Optimal blur and the pitch-independent roughness floor for EUV lines of 18 nm pitch

PROBLEM

Lines of pitch p = 18 nm are printed at wavelength λ = 13.5 nm and numerical aperture 0.55. The density of absorbed photons per unit area, integrated through the resist depth, has the mean

ρ(x) = n[1 + V cos(kx)], k = 2π/p, 0 < V ≤ 1.

Each absorbed photon is spread laterally by a Gaussian blur with standard deviation s along each axis. The developed edge lies where the blurred density D equals its mid-level n. Find the blur that minimises the shot-noise edge roughness σ at fixed n, V and p, and find the minimum. Evaluate both for a model resist with assumed values n = 4 nm⁻² and V = 0.8.

Conventions: σ is the standard deviation of the position of a single edge at one point along the line, with all spatial frequencies included. V is the contrast before blur. The letter e denotes the base of natural logarithms.

WHY THE IMAGE IS SINUSOIDAL

Tilt the illumination so that two neighbouring diffraction orders leave the mask symmetrically about the optical axis. On the image side their sines are ±λ/(2p) = ±0.375, which lie inside the aperture 0.55. The next orders have sines ±3λ/(2p) = ±1.12 and are blocked. In the scalar description, two coherent waves with real amplitudes a and b then give the intensity

|a exp(ikx/2) + b exp(−ikx/2)|² = a² + b² + 2ab cos(kx).

This is the stated sinusoid, with V = 2ab/(a² + b²). Absorption is taken as proportional to intensity.

EDGE DISPLACEMENT, USED IN BOTH SOLUTIONS

Write D = D̄ + δD, where D̄ is the mean. Blur changes the amplitude of the cosine but not its zeros, so the mean edge lies at x₀ = p/4. To first order in the fluctuation, the condition D = n at the displaced edge gives

δx = −δD(x₀)/D̄′(x₀), hence σ² = Var D(x₀)/[D̄′(x₀)]².

The two solutions find the variance, the slope and the minimum by different methods.

SOLUTION A: REAL SPACE AND CALCULUS

Step A1, variance. The blurred density is a sum over absorption points rᵢ:

D(r) = Σᵢ g(r − rᵢ), g(r) = exp[−r²/(2s²)]/(2πs²).

For a Poisson process, Campbell's theorem gives the variance of such a sum as the integral of ρg². Let u be the distance from the edge along x. There

ρ(x₀ + u) = n[1 − V sin(ku)].

The sine is odd in u and g² is even, so the term in V integrates to zero. In polar coordinates the remainder is

Var D(x₀) = n ∫₀^∞ 2πr exp(−r²/s²) dr/(4π²s⁴) = n/(4πs²).

Step A2, slope. Integrating g over y leaves the one-dimensional Gaussian

g₁(u) = exp[−u²/(2s²)]/[s√(2π)].

Blur multiplies cos(kx) by J(k) = ∫ g₁(u) cos(ku) du, taken over the whole axis. Since u g₁ = −s² g₁′, differentiation with respect to k followed by integration by parts gives

dJ/dk = −∫ u g₁ sin(ku) du = s² ∫ g₁′ sin(ku) du = −s²kJ.

With J(0) = 1 this yields J = exp(−k²s²/2). Therefore

D̄(x) = n[1 + V exp(−k²s²/2) cos(kx)],
|D̄′(x₀)| = nVk exp(−k²s²/2).

Step A3, roughness. Dividing the standard deviation by the slope gives

σ(s) = exp(k²s²/2)/[V ks √(4πn)].

Step A4, minimum. Put w = ks. Then ln σ = w²/2 − ln w + constant, and

d(ln σ)/dw = w − 1/w, d²(ln σ)/dw² = 1 + 1/w² > 0.

The function is convex for w > 0, so its stationary point w = 1 is the unique minimum:

s_opt = 1/k = p/(2π), σ_min = √e/[V√(4πn)].

SOLUTION B: FOURIER MODES AND AN INEQUALITY

Step B1, blur as diffusion. Gaussian blur is the solution of ∂D/∂τ = ½∇²D at τ = s², started from the unblurred density. A mode exp(iq·r) therefore decays by the factor

G(q) = exp(−q²s²/2).

The mean image contains the wave vectors 0 and ±K, where K has length k and points along x. Its modulation becomes nV exp(−k²s²/2), and its slope at the edge has the magnitude nVk exp(−k²s²/2).

Step B2, noise of the modes. Take a periodic area A containing a whole number of pitches, and divide it into small cells. The counts Mⱼ in the cells are independent Poisson variables with variance ρ(rⱼ)ΔA. For the amplitudes a(q) = Σⱼ Mⱼ exp(−iq·rⱼ), the limit of small cells gives

⟨δa(q) δa*(q′)⟩ = ∫ ρ(r) exp[−i(q − q′)·r] d²r.

This equals nA for q = q′, nVA/2 for q − q′ = ±K, and zero otherwise.

Step B3, variance at the edge. The blurred fluctuation is

δD(r) = (1/A) Σ_q G(q) δa(q) exp(iq·r).

Squaring and averaging gives

Var D(x) = (n/A)[Σ_q G(q)² + V cos(kx) Σ_q G(q)G(q − K)].

The two shifts ±K have been combined, because their sums are equal under q → −q. At the edge cos(kx₀) = 0 and the second term vanishes. For A → ∞ the sum becomes an integral:

Var D(x₀) = n ∫ exp(−q²s²) d²q/(2π)² = (n/2π) ∫₀^∞ q exp(−q²s²) dq = n/(4πs²).

Step B4, minimum without differentiation. Put z = k²s². Steps B1 and B3 give

σ² = [1/(4πnV²)] · exp(z)/z.

The inequality exp(z − 1) ≥ z holds for every real z, with equality at z = 1 alone. For z > 0 it gives exp(z)/z ≥ e, hence

σ² ≥ e/(4πnV²), with equality at s = p/(2π).

This is the result of Solution A.

NUMERICAL ANSWER

For p = 18 nm the optimal blur is s_opt = 2.86 nm. With the assumed n and V, the model's floor is σ_min = 0.291 nm. At this blur the contrast has fallen from 0.8 to V/√e = 0.485.

For any other blur, with w = s/s_opt,

σ/σ_min = exp[(w² − 1)/2]/w.

Half the optimal blur raises the roughness by a factor of 1.37; twice the optimal blur raises it by a factor of 2.24. Of these two changes, doubling the blur costs more.

WHAT PITCH INDEPENDENCE MEANS

The pitch enters σ(s) through the product ks. Setting ks = 1 at each pitch removes it. The floor is thus the same for all pitches that have the same n and V, provided the blur is rescaled in proportion to p. If instead the blur stays at 2.86 nm while the pitch doubles to 36 nm, then w = 1/2 and the roughness is 1.37 times the floor. At optimal blur, halving σ requires four times the absorbed density at fixed V, or twice the contrast at fixed n, where V ≤ 1 permits it.

Edge roughness σ is plotted against the blur s for pitches of 18 nm and 36 nm, with n = 4 nm⁻² and V = 0.8 held fixed. Both curves touch the same floor of 0.291 nm, the first at s = 2.86 nm and the second at s = 5.73 nm.

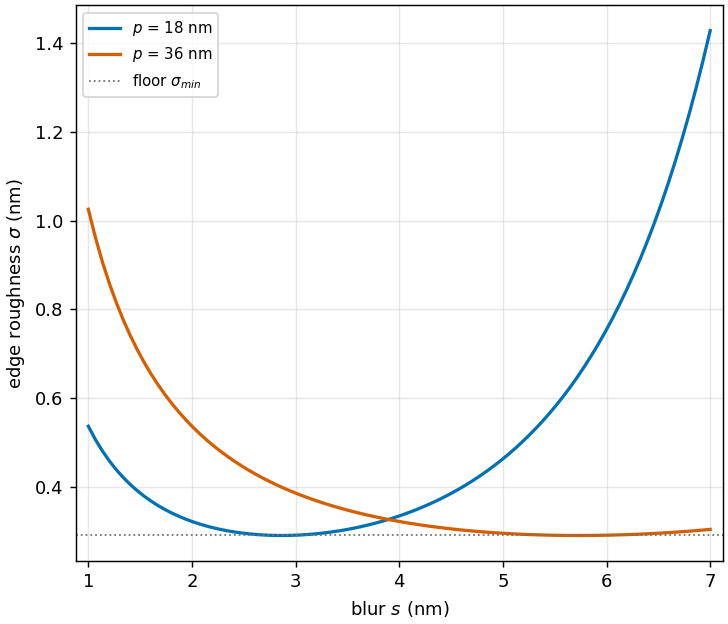

WHAT EACH ROUTE ASSUMES

Both routes assume:
– independent Poisson absorption with a sinusoidal mean;
– the same linear, isotropic Gaussian spread for every absorbed photon, with no further noise source;
– an edge at the mid-level D = n, where the contrast-dependent part of the variance cancels;
– an edge displacement of first order in δD;
– n and V held fixed while s varies.

Solution A further uses an unbounded plane, Campbell's theorem for the sum over absorption points, and the differentiability of σ(s).

Solution B further uses a periodic area with a whole number of pitches, independent cell counts, the limits of small cells and large area, and the inequality exp(z − 1) ≥ z. It needs neither Campbell's theorem nor a derivative of σ(s).